\section*{Fluorine yield when CF$_4$ is stripped to CF$_2$ in a stirred reactor}

A plasma reactor is fed with CF$_4$. Two successive dissociation steps each release one fluorine atom:
\begin{equation}
\mathrm{CF_4}\;\to\;\mathrm{CF_3}+\mathrm{F},\qquad
\mathrm{CF_3}\;\to\;\mathrm{CF_2}+\mathrm{F}.
\end{equation}
The quantity sought is $Y_2$, the mean number of F atoms released per feed molecule. The index counts the steps. Two steps make the shortest chain that has an intermediate, here CF$_3$, which can either dissociate or be pumped away.

\subsection*{1. Premises}

\begin{itemize}
\item The gas is perfectly mixed. A volume $V$ pumped at speed $S$, the same for every species, loses each particle with frequency $1/\tau$, where $\tau=V/S$ is the residence time.
\item Both steps have the same constant frequency $K$ per molecule.
\item CF$_2$ does not dissociate further in the model.
\item No fragments recombine, and pumping is the one loss of the carbon-bearing species.
\item The reactor is in a steady state, with $\Phi$ molecules of CF$_4$ entering per unit time.
\end{itemize}

Let $N_0$, $N_1$ and $N_2$ be the numbers of CF$_4$, CF$_3$ and CF$_2$ molecules in the reactor. The index counts the fluorine atoms already lost. The frequencies enter through one dimensionless number,
\begin{equation}
x=K\tau .
\end{equation}

\paragraph{Pause and predict.} CF$_3$ has one source and two losses. Write its steady-state balance before reading on.

\subsection*{2. Three balances}

Setting gain equal to loss for each species gives
\begin{align}
\Phi &= \left(K+\frac1\tau\right)N_0, \\
K N_0 &= \left(K+\frac1\tau\right)N_1, \\
K N_1 &= \frac{N_2}{\tau}.
\end{align}
Multiply each line by $\tau$ and solve from the top down:
\begin{equation}
\frac{N_0}{\Phi\tau}=\frac{1}{1+x},\qquad
\frac{N_1}{\Phi\tau}=\frac{x}{(1+x)^2},\qquad
\frac{N_2}{\Phi\tau}=\frac{x^2}{(1+x)^2}.
\end{equation}
The three fractions add up to 1, because $(1+x)+x+x^2=(1+x)^2$. Carbon is therefore conserved: the reactor holds $\Phi\tau$ carbon-bearing molecules, whatever the value of $K$.

\paragraph{Pause and predict.} Which of the three species release fluorine, and at what total rate?

\subsection*{3. Counting the fluorine}

CF$_4$ and CF$_3$ each release one atom with frequency $K$, and CF$_2$ releases none. The release rate is $K(N_0+N_1)$. Division by the feed rate gives
\begin{equation}
Y_2=\frac{K(N_0+N_1)}{\Phi}
=x\left[\frac{1}{1+x}+\frac{x}{(1+x)^2}\right]
=\frac{x(1+2x)}{(1+x)^2}.
\end{equation}
The number of free F atoms does not appear in this expression. Consumption of F at a wafer thus leaves $Y_2$ unchanged, provided that it does not alter $K$, $\tau$ or the carbon balances.

If free F is lost by pumping alone, its number $N_{\mathrm F}$ obeys $N_{\mathrm F}/\tau=Y_2\Phi$. The fluorine count then closes:
\begin{equation}
\frac{4N_0+3N_1+2N_2+N_{\mathrm F}}{\Phi\tau}
=\frac{4(1+x)+3x+2x^2+x+2x^2}{(1+x)^2}=4 .
\end{equation}
Four fluorine atoms enter with each molecule, and four are accounted for.

\subsection*{4. The same answer from one molecule}

Follow a single CF$_4$ molecule. Dissociation and pumping compete, with frequencies $K$ and $1/\tau$. The probability that dissociation comes first is
\begin{equation}
p=\int_0^\infty K\,e^{-(K+1/\tau)t}\,dt=\frac{K\tau}{1+K\tau}=\frac{x}{1+x}.
\end{equation}

\paragraph{Pause and predict.} The molecule has just become CF$_3$. Does the time it has already spent in the reactor change its chance of dissociating again?

It does not. Both frequencies are constant, so the competition starts afresh and the chance is again $p$. The first F atom is released with probability $p$ and the second with probability $p^2$. The mean number is the sum of these two probabilities:
\begin{equation}
Y_2=p+p^2=\frac{x}{1+x}+\frac{x^2}{(1+x)^2}=\frac{x(1+2x)}{(1+x)^2},
\end{equation}
in agreement with the balances.

\subsection*{5. Numbers}

Take a model reactor with $V=$ 0.03 m$^3$ and $S=$ 0.15 m$^3$/s, and an assumed dissociation frequency $K=$ 15 s$^{-1}$ for both steps. The residence time is $\tau=$ 0.200 s. Hence $x=$ 3 and $p=$ 0.7500.

\paragraph{Pause and predict.} Which species carries the largest share of the carbon out of this reactor?

Each species leaves at the rate $N_j/\tau$, so its share of the outgoing carbon is $N_j/(\Phi\tau)$. Multiplying the share by the number of F atoms already lost gives its contribution to the yield.

\begin{center}
\begin{tabular}{lccc}
\hline
Leaves as & Share of carbon & F atoms lost & Contribution to $Y_2$ \\
\hline
CF$_4$ & 0.2500 & 0 & 0 \\
CF$_3$ & 0.1875 & 1 & 0.1875 \\
CF$_2$ & 0.5625 & 2 & 1.1250 \\
\hline
Sum & 1 & & 1.3125 \\
\hline
\end{tabular}
\end{center}

More than half of the carbon leaves as CF$_2$. The model yields 1.3125 F atoms per feed molecule. This value rests on the assumed $K$ and belongs to the model reactor.

\subsection*{6. Comparison with the general chain}

Now let the chain have $m$ one-fluorine steps, all with frequency $K$, and let the feed molecule carry at least $m$ fluorine atoms. The other premises stay as they are. For $1\le j\le m-1$, the balance of the species that has lost $j$ atoms reads
\begin{equation}
xN_{j-1}=(1+x)N_j,\qquad\text{so}\qquad N_j=p\,N_{j-1}.
\end{equation}
With $N_0=\Phi\tau/(1+x)$, the yield becomes a geometric sum:
\begin{equation}
Y_m=\frac{K}{\Phi}\sum_{j=0}^{m-1}N_j
=p\sum_{j=0}^{m-1}p^j=\frac{p\,(1-p^m)}{1-p}.
\end{equation}
Since $p/(1-p)=x=K\tau$, this is
\begin{equation}
Y_m=K\tau\left[1-\left(\frac{K\tau}{1+K\tau}\right)^m\right].
\end{equation}

\paragraph{Pause and predict.} Set $m=2$. Does the bracket reproduce the result of the three balances?

Substitution gives
\begin{equation}
Y_2=x\,\frac{(1+x)^2-x^2}{(1+x)^2}=\frac{x(1+2x)}{(1+x)^2},
\end{equation}
which is the expression found in Section 3. For the model reactor the general formula gives 1.3125, the same number as the table.

The small model also shows what the bracket means. The fraction $p^2=N_2/(\Phi\tau)$ is the share of carbon that has reached the end of the chain. The bracket $1-p^2$ is therefore the share that can still release fluorine. In the steady state these $(1-p^2)\Phi\tau$ molecules together release fluorine at the rate $K(1-p^2)\Phi\tau$, and division by $\Phi$ gives the yield.

Each added step contributes one more power of $p$, since $Y_m-Y_{m-1}=p^m$. With the same $x$, model chains of one, two, three and four steps yield 0.7500, 1.3125, 1.7344 and 2.0508 F atoms per feed molecule.

\subsection*{7. What a longer residence buys}

\paragraph{Pause and predict.} Double $\tau$ at fixed $K$. Does the yield double?

The ratio $Y_2/x=1-p^2$ falls as $x$ grows, because $p$ rises with $x$. Doubling $\tau$ therefore less than doubles the yield. In the model reactor the yield goes from 1.3125 to 1.5918, a factor of 1.21.

Two identities show the limits:
\begin{equation}
x-Y_2=\frac{x^3}{(1+x)^2},\qquad
2-Y_2=\frac{2+3x}{(1+x)^2}.
\end{equation}
For $x\to0$ the first gives $Y_2\to x$ with a shortfall that tends to $x^3$. For $x\to\infty$ the second gives $Y_2\to2$ with a shortfall that tends to $3/x$. Both right-hand sides are positive for $x>0$, so the yield stays below $K\tau$ and below 2.

The yield follows the line $K\tau$ at small $x$ and bends over towards the ceiling of 2 at large $x$. The plot shows $Y_2$ and these two limits against $x=K\tau$ on logarithmic axes, with the same $K$ for both steps. The limits cross at $x=2$, where the yield itself is only 1.11.

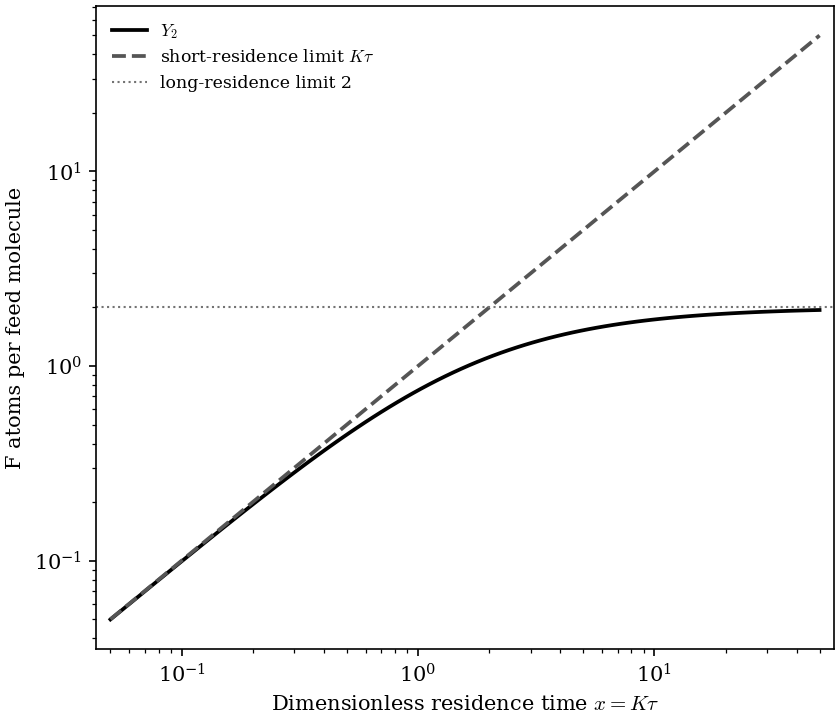

\subsection*{8. Problems with solutions}

\paragraph{Problem 1.} What residence time gives one F atom per feed molecule at the assumed $K$?

\emph{Solution.} The condition $x(1+2x)=(1+x)^2$ reduces to $x^2-x-1=0$. Its positive root is
\begin{equation}
x=\frac{1+\sqrt5}{2},
\end{equation}
or 1.618. The residence time is $x/K=$ 0.108 s.

\paragraph{Problem 2.} Suppose that every molecule stays for the same time $\tau$, instead of leaving at random. Is the yield higher or lower?

\emph{Solution.} After a time $t$, with $u=Kt$, a molecule is still CF$_4$ with probability $e^{-u}$ and is CF$_3$ with probability $u\,e^{-u}$. The mean number of atoms released by then is
\begin{equation}
r(u)=\int_0^u(1+v)\,e^{-v}\,dv=2-(2+u)\,e^{-u}.
\end{equation}
A common residence time gives $r(x)$, which is 1.7511 for the model values. In the stirred reactor the residence times are exponentially distributed with mean $\tau$. Averaging $r$ over them recovers the earlier result:
\begin{equation}
\int_0^\infty e^{-s}\,r(xs)\,ds=\frac{x(1+2x)}{(1+x)^2}=Y_2 .
\end{equation}
Because $r''(u)=-u\,e^{-u}<0$ for $u>0$, the function is concave. By Jensen's inequality its average over the spread of times lies below its value at the mean time. The common residence time gives the higher yield for every $x>0$.

\paragraph{Problem 3.} Let the two steps have different frequencies $K_1$ and $K_2$. Does their order matter?

\emph{Solution.} With $p_i=K_i\tau/(1+K_i\tau)$, the first atom is released with probability $p_1$ and the second with probability $p_1p_2$, so
\begin{equation}
Y_2=p_1(1+p_2).
\end{equation}
Exchanging the frequencies gives $p_2(1+p_1)$. The original order exceeds the exchanged one by $p_1-p_2$. The yield is thus higher when the faster step comes first, and for $K_1=K_2$ it returns to $p+p^2$.